# Reading a level equation as a parabola cut by lines

One electron occupies a pair of d orbitals, $xz$ and $yz$, split by an energy $\delta$. Exchange fixes its spin at angle $\theta$ from the $z$ axis, and spin-orbit coupling of strength $\xi=50$ meV mixes the pair. The resulting $2\times2$ Hamiltonian is traceless, so its levels $E$ obey

$$E^2-\frac{\delta^2}{4}=\left(\frac{\xi\cos\theta}{2}\right)^2 .$$

Draw each side separately. The left side is a parabola whose depth is set by $\delta$; the right side is a horizontal line whose height is set by the spin direction. Each intersection is a level, and the dotted drops carry the occupied one (magenta) to the energy axis.

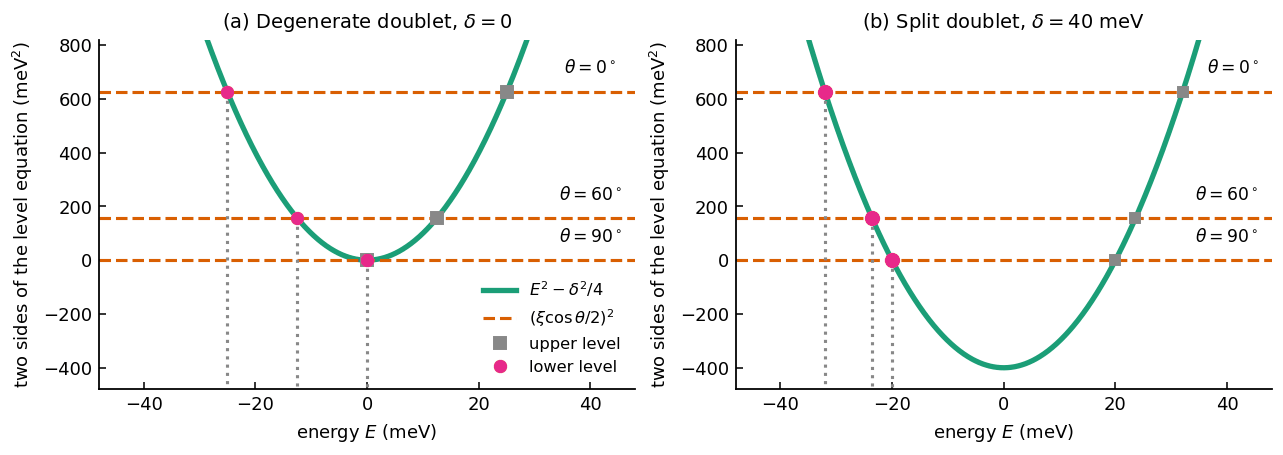

## Follow the line down to the plane

Turn the spin from $0^\circ$ to $90^\circ$ and the dashed line sinks to zero; turn it further and the line rises again. Its height, proportional to $\cos^2\theta$, is smooth throughout. Any cusp in the energy must come from the parabola.

In panel (a) the line ends at the vertex, where the two markers meet. Inverting a parabola there means taking a square root, so $\cos^2\theta$ becomes $|\cos\theta|$. A state of fixed orbital moment passes through the vertex onto the other arm, but the lowest level turns back up its own arm. That reversal is the cusp.

In panel (b) the line ends on a flank. The slope there has magnitude $2|E|=\delta=40$ meV, so raising the line by a small height $h$ moves the level by about $h/\delta$, or

$$\Delta E\approx-\frac{\xi^2\cos^2\theta}{4\delta}.$$

This is the second-order perturbation result: its energy denominator is the slope of the parabola. For the $60^\circ$ line it predicts a shift of $156/40\approx3.9$ meV. Compare that with the spacing of the two right-hand dotted lines; the drawn shift is slightly smaller because the flank steepens outwards.

## Get the power law from the same lines

Only the product $\xi\cos\theta$ enters, so the $60^\circ$ line is also the $0^\circ$ line for a coupling of 25 meV. The anisotropy energy $K=E(90^\circ)-E(0^\circ)$ can therefore be read for two couplings: from the $90^\circ$ drop to the outermost drop for 50 meV, and to the middle drop for 25 meV.

Take the ratio of these distances in each panel. A linear law gives 2, a quadratic law 4. Panel (a) gives 2; panel (b) gives a value between 3 and 3.5, so at $\delta=40$ meV the quadratic law is approaching but not yet reached.

The drawing contains only two orbitals. Coupling to the other d orbitals can itself split the pair when the spin lies in the plane, which lowers the vertex slightly below zero and rounds the cusp.